An electron squeezed into a thin film gains energy roughly as $1/(mW^2)$, where $W$ is the film's width and $m$ the electron's mass. In gallium arsenide, electrons can occupy a low-lying valley of states, called Γ, where they are light, or a valley called L, higher by an energy $D$, where they are heavy across the film studied here. Thinning the film lifts the light electrons faster, so at some width the two levels cross. The figure comes from a model with perfectly impenetrable walls, and tests two shortcuts for finding that width.

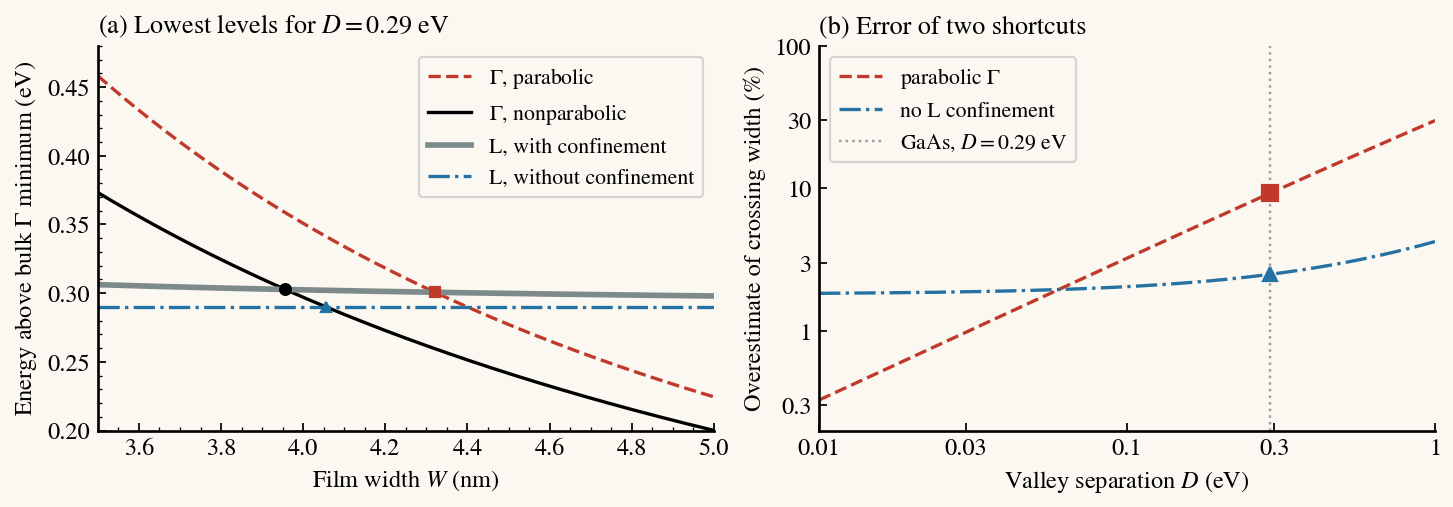

In panel (a), the black dot marks the full model's crossing. The red square uses a simpler Γ level, the "parabolic" one, whose mass doesn't change with energy. Divide the horizontal distance between these two markers by the width at the dot. The result is the height of the red square in panel (b).

Now follow the red line in (b) as $D$ changes, with the masses held fixed. Each tenfold step in $D$ multiplies the error by about ten: the error is nearly proportional to $D$. The reason lies in the Γ level's energy $E$, which obeys

$$E(1+\alpha E)=\frac{a}{W^2},\qquad \alpha=0.61\ \text{eV}^{-1},$$

with $a$ a constant. The shortcut drops $\alpha E$ beside 1. At the crossing $E$ is close to $D$, so the fractional mistake in $W^2$ is about $\alpha D$, and in $W$ about half that:

$$\frac{\Delta W}{W}\approx\frac{\alpha D}{2}.$$

For gallium arsenide, $0.61\times0.29/2\approx0.09$. Check this against the red square.

The blue line has a different character. Its shortcut ignores the energy that L electrons gain from being squeezed. But that gain and the Γ gain both grow as $1/W^2$ when $D$ is small, so their ratio is fixed by the masses, $0.067/1.9\approx0.035$, whatever the width. Half of this gives the level at which the blue line flattens on the left. Towards the right it rises, because the full Γ level climbs less steeply than the parabolic one as the film thins, and a given energy error then costs more width.

So one error shrinks with the energy scale, while the other is held up by a ratio of masses. Where the lines cross, the two shortcuts are equally bad.

**Use it.** Imagine a material with the same masses and $\alpha$, but with $D=0.003$ eV, beyond the left edge of panel (b). You want this model's crossing width to within 1%. Which shortcut may you take?

*Answer.* Start from the red line at 0.03 eV and divide its error by ten: the parabolic Γ level is easily good enough. The blue line has already levelled off above 1%, so the squeezing of the L electrons must stay in the calculation, however small $D$ becomes.